Threshold spread from random dot number and random dot occupation

1. The question and the premises

A memory cell stores electrons in separate metal dots that lie in one plane between a channel and a gate. Two quantities differ from cell to cell: the number of dots under the gate and the number of electrons on each dot. The aim is to find how strongly the threshold shift then varies among cells of equal area.

Notation
A : area of the cell
n_d : mean number of dots per unit area
N : number of dots in a particular cell
μ = n_d A : mean of N
k_j : number of electrons on dot j, counted from the neutral dot
K = k_1 + k_2 + … + k_N : number of stored electrons in the cell, with K = 0 if N = 0
ΔV : threshold shift of the cell, measured from the same cell with neutral dots
⟨…⟩ : average over the ensemble of cells
Var X = ⟨X²⟩ − ⟨X⟩² : variance of X
r = √(Var ΔV) / ⟨ΔV⟩ : relative spread of the threshold shift

Premises
P1. N has a Poisson distribution with mean μ > 0.
P2. For given N, the charges k_1, …, k_N are independent. Each has the same distribution, with mean m > 0 and finite variance s², and this distribution does not depend on N.
P3. Every stored electron shifts the threshold by the same amount w > 0, in every dot and in every cell. Hence ΔV = wK.

Stop and predict. Will the value of w appear in the relative spread r?

Answer. It will not. P3 gives ⟨ΔV⟩ = w⟨K⟩ and Var ΔV = w² Var K. The standard deviation and the mean both carry one factor w, so

r = √(Var K) / ⟨K⟩.

The task is now one of counting electrons. The weight w is still needed to express the spread in volts, so it is derived first.

2. The weight of one electron

Take a planar model. The stored charge is spread evenly over the area A as a thin sheet, at distance d from the gate. The dielectric between sheet and gate has permittivity ε. The polarisation of the metal dots is left out of this model, and the stored electrons are the only charge that is added.

Count the electric displacement D as positive when it points from the gate to the channel. The threshold condition fixes the surface potential of the channel and the displacement D_t that enters it. Both are therefore the same with and without stored electrons.

Stop and predict. On which side of the sheet does the field change when electrons are stored and the gate is brought back to threshold?

Answer. It changes on the gate side. On the channel side the displacement is held at D_t, so the voltage across the dielectric there is unchanged.

With q as the elementary charge, the sheet carries the charge −qK/A per unit area. Gauss's law says that the displacement leaving the sheet towards the channel, minus the displacement arriving from the gate, equals this charge density:

D_t − D_gate = −qK/A, so D_gate = D_t + qK/A.

The voltage between gate and sheet is D_gate d/ε. Compared with the neutral cell it has grown by qKd/(εA). No other voltage in the stack has changed, so this is the threshold shift:

ΔV = wK, with w = qd/(εA).

The shift is positive for stored electrons, and each electron contributes equally, as P3 requires.

3. Two averages of the dot number

By P1 the probability of finding N dots is

P(N) = e^(−μ) μ^N / N!, N = 0, 1, 2, …

The mean follows by cancelling one factor N against the factorial:

⟨N⟩ = Σ N P(N) = μ e^(−μ) Σ μ^(N−1)/(N−1)! = μ.

The sums after the cancellation start at N = 1, and the last one is the series of e^μ.

Stop and predict. Which second average is easiest to obtain by the same cancellation: ⟨N²⟩ or ⟨N(N−1)⟩?

Answer. It is ⟨N(N−1)⟩, because the product N(N−1) removes two factors from N! at once:

⟨N(N−1)⟩ = μ² e^(−μ) Σ μ^(N−2)/(N−2)! = μ²,

where the sum starts at N = 2. Adding ⟨N⟩ gives ⟨N²⟩ = μ² + μ, and therefore Var N = μ.

4. Electrons in a cell with a known number of dots

Hold N fixed for the moment. The mean of a sum is the sum of the means, so

⟨K⟩ at fixed N = Nm.

For the second moment, write out the square:

K² = Σ_i Σ_j k_i k_j.

Stop and predict. The double sum has N² terms. Into which two groups should they be sorted before averaging?

Answer. They are sorted by whether the two indices agree.

Equal indices: there are N terms k_j². From s² = ⟨k²⟩ − m², each has the average m² + s².

Different indices: there are N(N−1) terms k_i k_j. The charges are independent by P2, so the average of each product is m · m = m².

Together,

⟨K²⟩ at fixed N = N(m² + s²) + N(N−1)m².

5. Averaging over the dot number

The distribution of each k_j does not depend on N, so m and s² are constants in the average over N. The two results of section 3 can be inserted directly:

⟨K⟩ = m⟨N⟩ = μm,

⟨K²⟩ = (m² + s²)⟨N⟩ + m²⟨N(N−1)⟩ = μ(m² + s²) + μ²m².

Stop and predict. What remains when ⟨K⟩² is subtracted?

Answer. The term μ²m² is exactly ⟨K⟩², so it cancels:

Var K = μ(m² + s²).

The variance is the mean number of dots times the mean square charge of a dot. The mean square appears here, and not the variance s² of the charge.

To see why, return to fixed N. The variance there is

N(m² + s²) + N(N−1)m² − N²m² = Ns².

Its average over N is μs². This accounts for the scatter among cells that have equal dot numbers. Cells with different dot numbers also have different means Nm, and the variance of these means is m² Var N = μm². The sum of the two parts is the result above:

Var K = s²⟨N⟩ + m² Var N.

The first part comes from random occupation and the second from random dot number.

6. The relative spread

Divide the standard deviation by the mean:

r = √[μ(m² + s²)] / (μm).

Take m² out of the root in the numerator, cancel m, and combine the powers of μ:

r = √[(1 + s²/m²)/μ].

With μ = n_d A the result is

r = √[(1 + s²/m²)/(n_d A)].

It holds under P1, P2 and P3.

Stop and predict. If every dot held precisely m electrons, would the spread vanish?

Answer. It would not. Setting s = 0 leaves r = 1/√(n_d A), the contribution of the dot number. Since s²/m² cannot be negative, this is also the smallest r that the premises allow at a given n_d A.

Two further consequences concern the area. At fixed n_d, m and s, the relative spread is proportional to 1/√A, so a cell with a quarter of the area has twice the relative spread. The mean shift in the planar model is

⟨ΔV⟩ = wμm = q d n_d m/ε,

in which A has cancelled. The standard deviation in volts is r times this mean:

σ_V = (qd/ε) √[n_d(m² + s²)/A].

It also grows as 1/√A when the cell shrinks.

7. A check by a second route

The variance can be found without sorting a double sum. Let g(z) = ⟨z^k⟩ be the generating function of the charge on one dot, for k = 0, 1, 2, … and 0 ≤ z ≤ 1. For N independent dots the average of z^K is g(z)^N. Averaging over N gives

G(z) = Σ P(N) g(z)^N = e^(−μ) Σ [μ g(z)]^N/N! = exp{μ[g(z) − 1]}.

Derivatives at z = 1 are taken as limits from below. They exist up to second order because s² is finite. They are

g(1) = 1, g′(1) = m, g″(1) = ⟨k(k−1)⟩ = m² + s² − m.

Stop and predict. Which combination of G′(1) and G″(1) is the variance of K?

Answer. G′(1) = ⟨K⟩ and G″(1) = ⟨K²⟩ − ⟨K⟩, so

Var K = G″(1) + G′(1) − G′(1)².

Differentiating the exponential gives G′(1) = μm and G″(1) = μ(m² + s² − m) + μ²m². Inserting these,

Var K = μ(m² + s² − m) + μ²m² + μm − μ²m² = μ(m² + s²).

This agrees with section 5.

8. Poisson occupation

Now let the charge on each dot be Poisson distributed as well. The calculation of section 3, with k in place of N and m in place of μ, gives s² = m. Then

r = √[(1 + 1/m)/(n_d A)].

Stop and predict. The dot number is Poisson and so is the charge on each dot. Is the total K also Poisson?

Answer. It is not. A Poisson variable has a variance equal to its mean, whereas here

Var K / ⟨K⟩ = μ(m² + m)/(μm) = m + 1,

which exceeds 1. The electrons enter the cell's count in groups: one additional dot brings m additional electrons on average.

The estimate 1/√⟨K⟩ = 1/√(μm), which would apply to a Poisson total, is therefore too small by the factor √(m + 1). It is the part of r that comes from occupation alone, because s/(m√μ) = 1/√(μm) when s² = m. The estimate leaves out the randomness of the dot number.

The fraction of the variance due to dot number is m²/(m² + m) = m/(m + 1). The fraction due to occupation is 1/(m + 1). The two are equal at m = 1, and for m > 1 the dot number contributes more.

The division of the variance between dot number and occupation is shown here through the relative spreads, plotted against m for Poisson occupation at a fixed mean dot number μ = 100. The curves for the two separate contributions cross at m = 1. To the left of the crossing r approaches the occupation curve, and to the right it levels off towards 1/√μ, the part due to dot number.

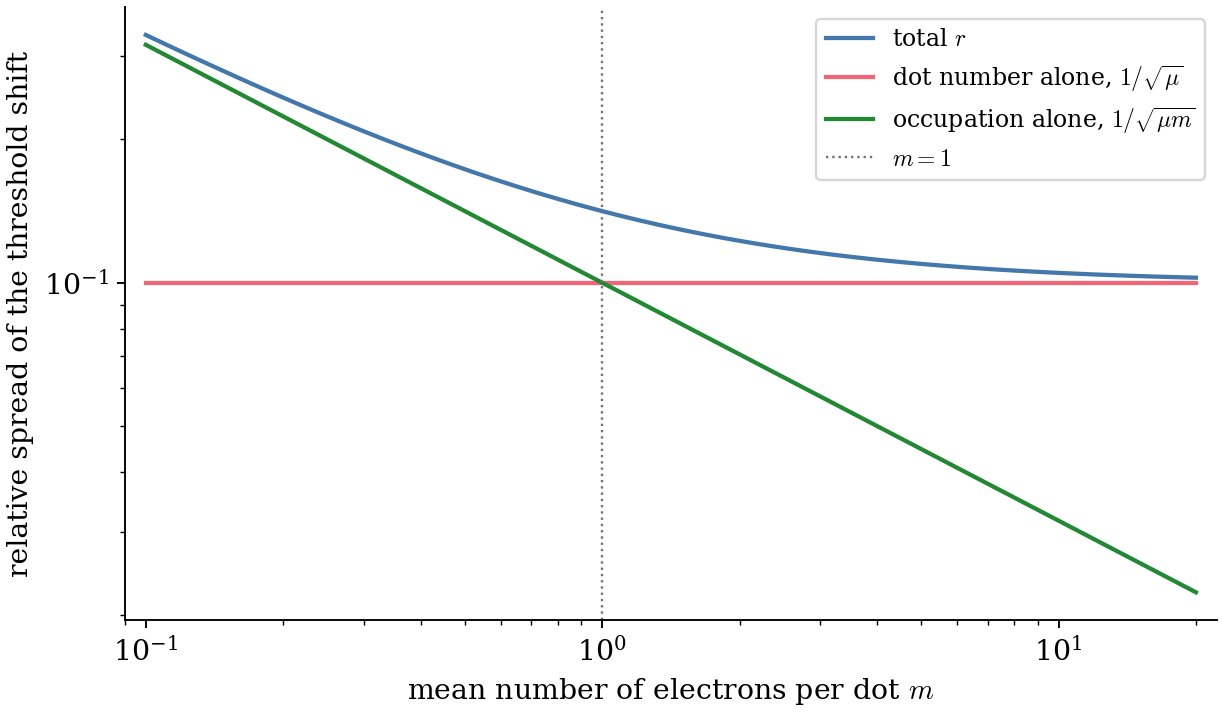

9. Where equal weights enter

Replace P3 by a weaker premise. Let dot j have its own weight w_j, shared by all electrons on that dot. For given N, let the weights be independent of one another and of all charges, with a common distribution that does not depend on N, mean w̄ > 0 and variance σ_w². The shift is then

ΔV = Σ_j u_j, with u_j = w_j k_j.

Stop and predict. Must the derivation be repeated from the start?

Answer. It need not be. Sections 4 and 5 used the independence, the mean and the mean square of the summed quantities, and the u_j are independent with a common distribution. Hence

⟨ΔV⟩ = μ⟨u⟩ and Var ΔV = μ⟨u²⟩.

The weight and the charge of a dot are independent, so

⟨u⟩ = w̄m, ⟨u²⟩ = (w̄² + σ_w²)(m² + s²).

The relative spread becomes

r = √[(1 + s²/m²)(1 + σ_w²/w̄²)/(n_d A)].

Unequal weights increase r by the factor √(1 + σ_w²/w̄²). With σ_w = 0 the result of section 6 returns.

10. Numerical illustration: platinum dots

Consider platinum dots with a mean density of 4 × 10¹² per cm² and Poisson occupation of mean m = 5. The model cell is a square with an assumed side of 50 nm. The dielectric between dots and gate has an assumed thickness d = 8 nm and an assumed relative permittivity of 9. Premises P1 to P3 and the planar model of section 2 apply. The formula for r contains n_d, A, m and s, so no material property of platinum enters it.

Stop and predict. Which source of randomness dominates the variance here?

Answer. Since m > 1, section 8 says that it is the dot number.

Mean number of dots:
μ = n_d A = 100

Mean number of stored electrons:
⟨K⟩ = μm = 500

Relative spread from dot number alone:
1/√μ = 0.100

Relative spread from occupation alone:
1/√(μm) = 0.0447

These contributions add as squares, because they are parts of one variance:

r = √[(1 + 1/m)/μ] = 0.110

The dot number accounts for the fraction m/(m + 1) = 0.833 of the variance.

For the spread in volts, the weight of one electron is w = qd/(εA) = 6.43 mV. The mean threshold shift is ⟨ΔV⟩ = wμm = 3.22 V, and its standard deviation is

σ_V = r⟨ΔV⟩ = 0.352 V.

The values in volts belong to the model cell with its assumed dimensions and permittivity. The relative spread depends on the assumed side through A, and on neither d nor ε.